# Oxide loss under a microtrench: one enhancement factor or two?

A microtrench is a groove at the foot of a gate sidewall, where the etch runs faster than in the open area. The foot reaches the gate oxide first, so the oxide there is etched while the open area is still clearing. The assumption examined here is that **the foot is faster by the same factor in polysilicon and in oxide**. Answer each prediction before reading on.

## 1. Where the assumption enters

Start from these premises, which keep the two factors apart.

- Polysilicon of uniform thickness $h$ lies on oxide of thickness $d$. Etching begins everywhere at $t=0$ and stops when the open area clears.
- Each place etches vertically, at a constant rate in each layer. Oxide etching begins when the polysilicon above it is gone.
- In the open area the polysilicon rate is $R$ and the oxide rate is $R/S$. Thus $S$ is the open-area selectivity.
- At the foot the polysilicon rate is $mR$, with $m>1$, and the oxide rate is $m_{\mathrm{ox}}R/S$.

> **Predict.** Which factor decides how long the foot oxide is exposed, and which decides how fast it is removed?

The foot clears at $t=h/(mR)$ and the open area at $t=h/R$, so the polysilicon factor $m$ fixes the exposure time. The oxide factor fixes the rate during that time. The oxide loss at the foot is their product:

$$
L=\frac{m_{\mathrm{ox}}R}{S}\left(\frac{h}{R}-\frac{h}{mR}\right)
=\frac{m_{\mathrm{ox}}}{m}\,\frac{(m-1)h}{S}. \tag{1}
$$

Equation (1) gives the depth removed as long as $L<d$. A value $L\ge d$ means punch-through by the time the open area clears.

Now impose the assumption $m_{\mathrm{ox}}=m$. The leading ratio becomes one, and the loss and the condition for avoiding punch-through are

$$
L_0=\frac{(m-1)h}{S},\qquad S>S_0=\frac{(m-1)h}{d}. \tag{2}
$$

The assumption has entered in a single cancellation. Dropping it multiplies the loss by $m_{\mathrm{ox}}/m$, so the next task is to find that ratio.

## 2. A model that separates the factors

Take a model Cl₂ plasma with the following premises.

- The ion flux is $J$ in the open area and $gJ$ at the foot, with $g>1$. The yields per ion are the same at both places.
- The neutral chlorine flux $\Gamma$, counted in atoms, is the same at both places. Chlorine sticks with probability $s$ on free polysilicon sites and does not stick on covered ones.
- An ion striking a covered site removes $Y$ silicon atoms, each of which carries away $n$ chlorine atoms. No other process removes silicon or chlorine, and the coverage takes its steady value at once.
- The oxide rate is proportional to the ion flux and independent of chlorine coverage.

The last premise gives $m_{\mathrm{ox}}=g$.

> **Predict.** The foot receives $g$ times as many ions. Does its polysilicon rate rise by more than $g$, by $g$, or by less?

Let $\theta$ be the covered fraction of the polysilicon in the open area, with $0<\theta<1$. Chlorine arrives on free sites as fast as ions remove it from covered ones:

$$
s\Gamma(1-\theta)=nYJ\theta,
\qquad\text{so}\qquad
\frac{nYJ}{s\Gamma}=\frac{1-\theta}{\theta}.
$$

At the foot the same balance holds with $gJ$ in place of $J$. Solving it for the foot coverage $\theta_f$ gives

$$
\theta_f=\frac{1}{1+g(1-\theta)/\theta}=\frac{\theta}{\theta+g(1-\theta)}.
$$

The polysilicon rate is proportional to ion flux times coverage. Therefore

$$
m=g\,\frac{\theta_f}{\theta}=\frac{g}{\theta+g(1-\theta)},
\qquad\text{or}\qquad
\frac1m=\frac{\theta}{g}+1-\theta. \tag{3}
$$

The denominator equals $1+(g-1)(1-\theta)$ and exceeds one, so $m<g$. The extra ions lower the coverage at the foot, and the polysilicon rate rises by less than the oxide rate does. In the limit $\theta\to1$ the two factors coincide. Within this model, the assumption of a common factor amounts to a polysilicon surface saturated with chlorine.

## 3. The first correction

Regard the polysilicon factor $m$ and the selectivity $S$ as given.

> **Predict.** Is the true loss of the model larger or smaller than $L_0$? At which power of $m-1$ does the difference begin?

Solve (3) for $g$, and use $1-m(1-\theta)=\theta-(m-1)(1-\theta)$:

$$
g=\frac{m\theta}{1-m(1-\theta)}=\frac{m}{1-\varepsilon},
\qquad
\varepsilon=(m-1)\,\frac{1-\theta}{\theta}. \tag{4}
$$

A finite positive $g$ requires $\varepsilon<1$, which is the same as $\theta>1-1/m$. Equation (3) shows why: as $g$ grows without bound, $m$ approaches $1/(1-\theta)$, the ceiling set by the chlorine supply.

Putting $m_{\mathrm{ox}}/m=1/(1-\varepsilon)$ into (1) gives the loss and the new condition on the selectivity:

$$
L=\frac{L_0}{1-\varepsilon},\qquad S>S_c=\frac{S_0}{1-\varepsilon}. \tag{5}
$$

Since $0<\varepsilon<1$, the loss exceeds $L_0$. Expanding the geometric series and keeping the term linear in $\varepsilon$ gives

$$
L_1=L_0(1+\varepsilon)=\frac{(m-1)h}{S}+\frac{1-\theta}{\theta}\,\frac{(m-1)^2h}{S}. \tag{6}
$$

The first correction is positive and of second order in $m-1$. One power comes from the exposure time, and the other from the mismatch between the two factors. To the same order the threshold selectivity is $S_1=S_0(1+\varepsilon)$.

The remainder follows from dividing (6) by (5):

$$
\frac{L_1}{L}=(1+\varepsilon)(1-\varepsilon)=1-\varepsilon^2.
$$

Thus $L_1$ falls short of the full model loss by the fraction $\varepsilon^2$.

## 4. Its size for a thin gate oxide

Take $h$ = 100 nm, $d$ = 2 nm and a polysilicon factor $m$ = 1.1. Equation (2) gives the threshold $S_0$ = 5. For the model, assume an open-area coverage $\theta$ = 0.5 and a selectivity $S$ = 20. Results that use these assumed values belong to the model.

> **Predict.** Work out $\varepsilon$ from (4). Does the correction use up the oxide that (2) leaves in place?

Here $\varepsilon$ = 0.100, and the foot must receive $g$ = 1.22 times the open-area ion flux. The common-factor loss is $L_0$ = 0.500 nm. The first correction adds 0.0500 nm, or **10%**, giving $L_1$ = 0.550 nm.

The full expression (5) gives $L$ = 0.556 nm, so the oxide survives with 1.44 nm left. The threshold selectivity rises from 5 to 5.56.

The table repeats the calculation for one higher and one lower assumed coverage, at the same $m$, $h$ and $d$.

| Coverage $\theta$ | $\varepsilon$ | Oxide factor $g$ | First-order threshold $S_1$ | Full threshold $S_c$ |
|---|---|---|---|---|
| 0.9 | 0.0111 | 1.11 | 5.06 | 5.06 |
| 0.5 | 0.100 | 1.22 | 5.50 | 5.56 |
| 0.2 | 0.400 | 1.83 | 7 | 8.33 |

> **Predict.** With $S$ held at 20, can a low enough coverage cause punch-through although (2) is satisfied?

It can, because $1/(1-\varepsilon)$ grows without bound as $\theta$ falls toward $1-1/m$ = 0.0909. For $S>S_0$, setting $L=d$ in (5) gives $\varepsilon=1-S_0/S$. The definition of $\varepsilon$ then gives the critical coverage

$$
\theta_c=\frac{m-1}{m-S_0/S},
$$

which is 0.118 here. For coverages between 0.0909 and this value, the model punches through while (2) predicts survival.

The full loss $L$ rises steeply at low coverage and reaches the oxide thickness $d$ = 2 nm at $\theta_c$, while $L_1$ and $L_0$ stay well below it, so the first correction also misses the punch-through. The plot shows the three losses against $\theta$ at fixed $m$ = 1.1, $h$ = 100 nm and $S$ = 20. At high coverage $L_1$ follows $L$ closely, and both approach $L_0$ as the surface saturates with chlorine.

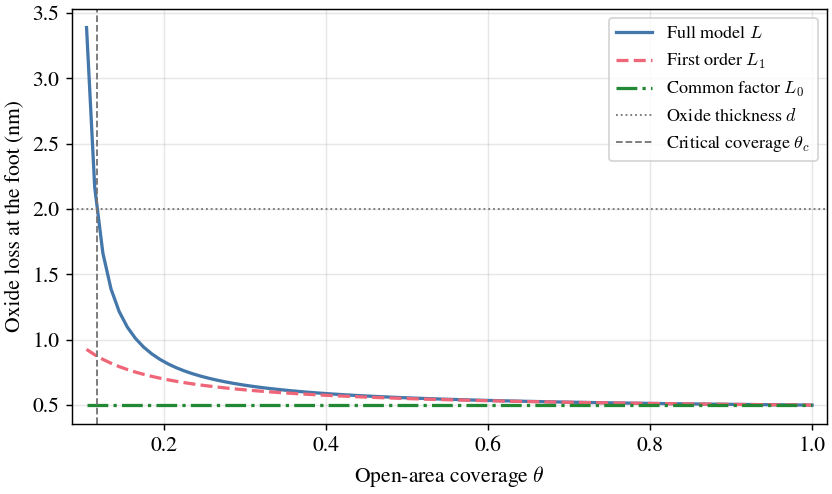

## 5. Which factor was given?

So far the given factor has been the polysilicon one.

> **Predict.** Suppose instead that 1.1 is the oxide factor $g$, and that it is used as the common factor in (2). Does the correction keep its sign?

Equation (3) gives $1-1/m=\theta(1-1/g)$. Inserting this into (1) expresses the same loss through $g$:

$$
L=g\left(1-\frac1m\right)\frac{h}{S}=\theta\,\frac{(g-1)h}{S}. \tag{7}
$$

The sign reverses. The common-factor estimate $(g-1)h/S$ is now too large, because it lets the foot reach the oxide too early. The correction is the fraction $1-\theta$ of that estimate, and this fraction does not shrink as $g$ approaches one.

For $g$ = 1.1 and $\theta$ = 0.5, the polysilicon factor is 1.048. The loss at $S$ = 20 is 0.250 nm, and the threshold selectivity is 2.50.

Under the premises of Sections 1 and 2, equations (5) and (7) bracket the loss for any coverage $0<\theta<1$:

$$
\frac{(m-1)h}{S}<L<\frac{(g-1)h}{S}.
$$

To avoid punch-through before clearing, $S>(m-1)h/d$ with the polysilicon factor is therefore necessary, and $S>(g-1)h/d$ with the oxide factor is sufficient.